# Driving force of a circular blister just above buckling

A silicon layer of thickness $h$ covers a circular debond of radius $R$. The debond was filled with hydrogen; the gas has escaped, and the pressures on the two faces of the layer are equal. The layer is under equal biaxial compression of magnitude $\sigma>0$. The target is the energy release rate $G$, the energy released per unit of newly debonded area as the whole rim advances:

$$G\simeq c\,G_0\left[1-\left(\frac{\sigma_c}{\sigma}\right)^2\right],\qquad G_0=\frac{(1-\nu)h\sigma^2}{E},\qquad c=\frac{1}{1+\beta(1-\nu)},$$

with $\beta=$ 0.9020. Here $\sigma_c$ is the buckling stress, and $\simeq$ means agreement to first order in $\sigma/\sigma_c-1$.

## The common model

The layer is a thin, linear elastic plate, isotropic in its plane, with Young's modulus $E$ and Poisson ratio $\nu$. Slopes are small, the substrate is rigid, and the deflection $w(r)$ is axisymmetric. Displacements are counted from the flat, compressed state, so the bonded rim gives

$$u(R)=0,\qquad w(R)=0,\qquad w'(R)=0 .$$

Let $B=Eh/(1-\nu^2)$ and $D=Eh^3/[12(1-\nu^2)]$. The added strains are $e_r=u'+w'^2/2$ and $e_\theta=u/r$. The added radial force per length is $N=B(e_r+\nu e_\theta)$, positive in tension; the total is $N-\sigma h$.

**Pause and predict.** Which slope profile appears at onset?

At onset the linear plate equation, integrated once, is $D(\nabla^2w)'+\sigma h\,w'=0$. Its regular solution is a Bessel function $J_1$, and the clamped rim selects its first positive zero $\mu=$ 3.8317:

$$w'=-\xi J_1(\mu r/R),\qquad \sigma_c h=\frac{D\mu^2}{R^2},\qquad \sigma_c=\frac{\mu^2}{12}\frac{E}{1-\nu^2}\left(\frac hR\right)^2 .$$

The factor $\mu^2/12$ is 1.2235. Since $J_1>0$ between $0$ and $\mu$, a positive $\xi$ lifts every interior point off the substrate.

Put $s=r/R$, $\phi(s)=J_1(\mu s)$ and

$$q(s)=\int_0^s t\,\phi^2\,dt,\qquad p(s)=\int_0^s\frac{\phi^2}{t}\,dt,\qquad q_1=q(1)=\tfrac12J_0(\mu)^2,\qquad p_1=p(1).$$

The measure of amplitude is $A=\xi^2q_1$, so that $\int_0^R w'^2r\,dr=R^2A$.

## Derivation 1: minimise the energy, then move the rim

### Step 1. Quadratic energy

Let $\Pi$ be the energy of the buckled layer minus that of the flat compressed layer. The initial stress multiplies $e_r+e_\theta$. The part linear in $u$ integrates to zero because $u(R)=0$. What remains, together with bending, is

$$\Pi_2=\pi D\int_0^R(\nabla^2w)^2r\,dr-\pi\sigma h\int_0^Rw'^2r\,dr .$$

For the buckling mode, $\nabla^2w=-\xi(\mu/R)J_0(\mu s)$, and $\int_0^1sJ_0(\mu s)^2ds=\int_0^1sJ_1(\mu s)^2ds=q_1$. Hence

$$\Pi_2=-\pi R^2h(\sigma-\sigma_c)A .$$

**Pause and predict.** This energy falls without limit as $A$ grows. What stops the growth?

### Step 2. Stretching energy

The deflection stretches the layer, which costs energy of order $A^2$. Write $u=R\xi^2v(s)$. Minimising the stretching energy over $v$ gives

$$v''+\frac{v'}s-\frac v{s^2}=-\phi\phi'-\frac{1-\nu}{2}\frac{\phi^2}{s}.$$

The left side is $[(sv)'/s]'$. One integration gives

$$\frac{(sv)'}s=C-\frac{\phi^2}2-\frac{1-\nu}2p .$$

Multiply by $s$ and integrate again, with $\int_0^s tp\,dt=(s^2p-q)/2$:

$$\frac vs=\frac C2-\frac{1+\nu}4\frac q{s^2}-\frac{1-\nu}4p,\qquad C=\frac{(1+\nu)q_1+(1-\nu)p_1}{2},$$

where $C$ follows from $v(1)=0$. Inserting this in $N$ yields

$$\frac{N}{B\xi^2}=\frac{1+\nu}{4}\left[(1+\nu)q_1+(1-\nu)\left(p_1-p+\frac q{s^2}\right)\right].$$

In equilibrium the added membrane forces do no net work on the field $u$, because $u$ vanishes at the rim. The stretching energy is therefore

$$\Pi_4=\frac{\pi}{2}\int_0^RN\,w'^2\,r\,dr .$$

Let $t_1=\int_0^1q\,\phi^2/s\;ds$. The term with $p_1-p$, integrated by parts, gives $t_1$; the term with $q/s^2$ gives $t_1$ as well. So

$$\Pi_4=\frac{\pi R^2Eh\,\xi^4}{8(1-\nu)}\left[(1+\nu)q_1^2+2(1-\nu)t_1\right].$$

Replacing $1+\nu$ by $2-(1-\nu)$ brings out the constant:

$$\Pi_4=\frac{\pi R^2EhA^2}{4(1-\nu)}\,[1+\beta(1-\nu)],\qquad \beta=\frac{t_1}{q_1^2}-\frac12=\;$$

0.9020.

### Step 3. Amplitude

With $c=1/[1+\beta(1-\nu)]$, the sum is

$$\Pi=\pi R^2\left[-h(\sigma-\sigma_c)A+\frac{EhA^2}{4c(1-\nu)}\right].$$

Setting $\partial\Pi/\partial A=0$ gives

$$A=\frac{2c(1-\nu)(\sigma-\sigma_c)}{E},\qquad \Pi_{\min}=-\pi KR^2(\sigma-\sigma_c)^2,\qquad K=\frac{c(1-\nu)h}{E}.$$

The shape may also change. Let the change be orthogonal to the mode in the sense $\int w_1'w_2'\,r\,dr=0$. It has no quadratic coupling to the mode, and stretching drives it at order $\xi^3$. Near onset its own stiffness is positive, since the other axisymmetric modes belong to later zeros of $J_1$. The change is thus of order $\xi^3$ and shifts the energy at order $\xi^6$, that is, at order $(\sigma-\sigma_c)^3$.

### Step 4. Advance of the rim

**Pause and predict.** With $\sigma$ fixed, which quantities in $\Pi_{\min}$ change with $R$?

Both the area and $\sigma_c\propto R^{-2}$ change. Releasing a flat layer from the substrate with its rim held fixed changes no stored energy, so $\Pi$ contains the whole release:

$$G=-\frac1{2\pi R}\frac{d\Pi_{\min}}{dR}
=K\left[(\sigma-\sigma_c)^2+2\sigma_c(\sigma-\sigma_c)\right]=K(\sigma^2-\sigma_c^2).$$

Before buckling the layer holds energy $(1-\nu)\sigma^2/E$ per volume, hence $G_0$ per area, and $K\sigma^2=cG_0$. This is the stated result. The cubic terms left out of $\Pi_{\min}$ contribute to $G$ at order $(\sigma-\sigma_c)^2$, so the formula is established to first order above onset.

## Derivation 2: balance the forces, then read the rim

This route starts from stresses and uses neither the energy $\Pi$ nor its derivative with respect to $R$.

### Step 1. Energy flow into the rim

Cut out a vanishingly narrow ring of layer containing the rim. Just inside the rim, $e_\theta=0$, the radial stretch is $e=u'(R)$, and the curvature is $\kappa=w''(R)$.

**Pause and predict.** The rim moves outward by $da$. How do $u$ and $w'$ change at a fixed point just inside it?

The conditions $u=0$ and $w'=0$ travel with the rim. At a fixed point next to it, $u$ therefore changes by $-e\,da$ and $w'$ by $-\kappa\,da$. Per unit rim length, the inner part of the layer does work $[(N-\sigma h)e+D\kappa^2]\,da$ on the ring. The ring's stored energy rises by $[-\sigma he+Be^2/2+D\kappa^2/2]\,da$. The difference is released at the rim. With $N(R)=Be$,

$$G=\frac{D\kappa^2}{2}+\frac{N(R)^2}{2B}.$$

### Step 2. Membrane force from compatibility

In-plane equilibrium gives $N_\theta=(rN)'$. Eliminating $u$ from the strains gives $e_r=(re_\theta)'+w'^2/2$. With Hooke's law these combine to

$$(r^3N')'=-\frac{Eh}{2}\,r\,w'^2 .$$

At the rim $e_\theta=0$ means $RN'(R)+(1-\nu)N(R)=0$. For $w'=-\xi\phi$, two integrations produce

$$N=Eh\,\xi^2\left[\frac{q_1}{2(1-\nu)}+\frac12\int_s^1\frac{q(t)}{t^3}\,dt\right].$$

### Step 3. Amplitude from transverse balance

The nonlinear plate equation without pressure is

$$D(\nabla^2w)'+(\sigma h-N)w'=0 .$$

**Pause and predict.** Which multiplication removes the unknown correction to the slope at leading order?

Multiply by $r\phi$ and integrate over the plate. The differential operator can be shifted onto $\phi$, since $\phi$ and $w'$ both vanish at the rim, and it then returns $-\sigma_ch\,\phi$. With $w'=-\xi\phi+O(\xi^3)$, the leading balance is

$$(\sigma-\sigma_c)h\,q_1=\int_0^1N\phi^2s\,ds
=\frac{Eh\,\xi^2}{2}\left[\frac{q_1^2}{1-\nu}+\int_0^1\frac{q^2}{s^3}\,ds\right].$$

The last term follows by exchanging the order of integration. Therefore

$$\sigma-\sigma_c=\frac{EA}{2(1-\nu)}[1+\beta'(1-\nu)],\qquad \beta'=\frac1{q_1^2}\int_0^1\frac{q^2}{s^3}\,ds .$$

Direct evaluation gives $\beta'=$ 0.9020. Integration by parts proves $\beta'=t_1/q_1^2-1/2=\beta$.

### Step 4. Leading driving force

**Pause and predict.** Which term of the rim formula dominates as $\sigma\to\sigma_c$?

The curvature term is of order $\xi^2$, while the term in $N(R)^2$ is of order $\xi^4$. Bending therefore supplies the leading result. Since $J_1'(\mu)=J_0(\mu)$,

$$\kappa^2=\frac{\xi^2\mu^2J_0(\mu)^2}{R^2},\qquad
\frac{D\kappa^2}2=\sigma_ch\,\xi^2\,\frac{J_0(\mu)^2}{2}=\sigma_chA=2\sigma_cK(\sigma-\sigma_c).$$

Finally, $\sigma^2-\sigma_c^2=2\sigma_c(\sigma-\sigma_c)+(\sigma-\sigma_c)^2$. To first order above onset, then,

$$G\simeq K(\sigma^2-\sigma_c^2)=cG_0\left[1-\left(\frac{\sigma_c}{\sigma}\right)^2\right].$$

## Numbers for a (111) silicon layer

Take the layer normal along $[111]$. In cube axes, with $\eta=s_{11}-s_{12}-s_{44}/2$, the cubic strain law is

$$\varepsilon_{ij}=s_{12}\,\delta_{ij}\,\mathrm{tr}\,\sigma+\tfrac12s_{44}\,\sigma_{ij}+\eta\,\delta_{ij}\,\sigma_{ii}\quad(\text{no sum on }i).$$

For perpendicular unit vectors $\mathbf n,\mathbf m$ in the (111) plane, $\sum n_i^4=1/2$, $\sum n_i^2m_i^2=1/6$ and $\sum n_i^3m_i=0$, whatever their angle. The layer is thus isotropic in its plane, with

$$\frac1E=s_{11}-\frac\eta2,\qquad \nu=-E\left(s_{12}+\frac\eta6\right).$$

The compiled constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Inverting the stiffness gives $E=$ 169 GPa and $\nu=$ 0.262.

Choose $h=$ 200 nm, $R=$ 6 µm and $\sigma=$ 260 MPa as conditions of the exercise.

**Pause and predict.** Is this blister buckled?

| Quantity | Value |
|---|---|
| Buckling stress $\sigma_c$ | 247 MPa |
| Ratio $\sigma/\sigma_c$ | 1.054 |
| Factor $c$ | 0.600 |
| Stored energy $G_0$ | 0.0590 J/m² |
| Central height, leading order | 64.6 nm |
| $G$ from the stated formula | 0.00355 J/m² |
| $G$ from the leading rim term | 0.00346 J/m² |

The applied stress exceeds $\sigma_c$, so the model layer is buckled. The last two entries have the ratio $(\sigma+\sigma_c)/(2\sigma_c)$, which tends to one at onset.

The plot below shows both expressions for $G$ against $\sigma/\sigma_c$, with $h=$ 200 nm and $R=$ 6 µm held fixed; the vertical line marks the chosen stress of 260 MPa. The curves leave zero with a common tangent, then separate as the stress rises, with the stated formula above the leading rim term. Their gap is of second order in $\sigma/\sigma_c-1$, beyond the order to which the formula is established.

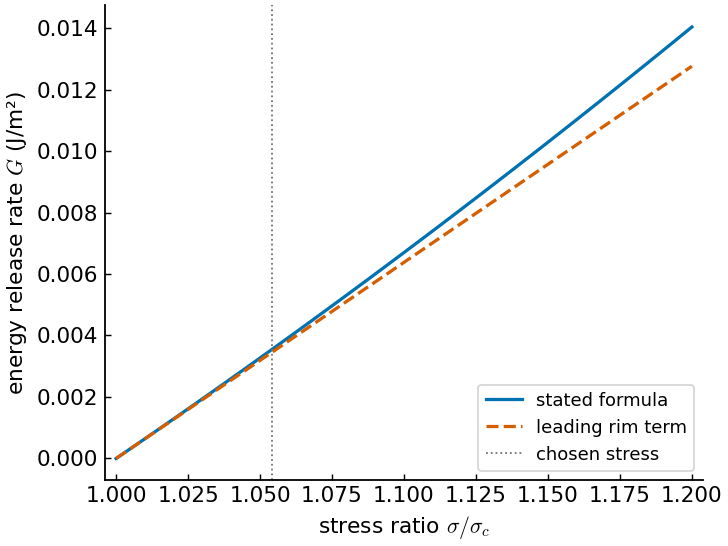

**Pause and predict.** Does a small outward advance raise or lower $G$ at fixed $\sigma$?

Since $\sigma_c\propto R^{-2}$, the formula gives $dG/dR=(4/R)\,K\sigma_c^2>0$. The advance raises the driving force.

## What each route assumes

Both routes assume a rigid substrate, a clamped circular rim, small slopes, a linear elastic layer isotropic in its plane, uniform initial compression and equal pressures on the two faces. Both take the first axisymmetric buckling mode and keep the first order above onset.

**Derivation 1** also assumes that the layer occupies the energy minimum at each radius, and that the rim advances as a circle with $\sigma$ and $h$ fixed. It needs the energy as a function of $R$, and no separate formula for the fields at the rim.

**Derivation 2** also assumes that force balance holds up to the rim, that the clamped conditions travel with it, and that the energy lost by the narrow ring is the energy spent on debonding. It needs the rim curvature, and no derivative of the total energy.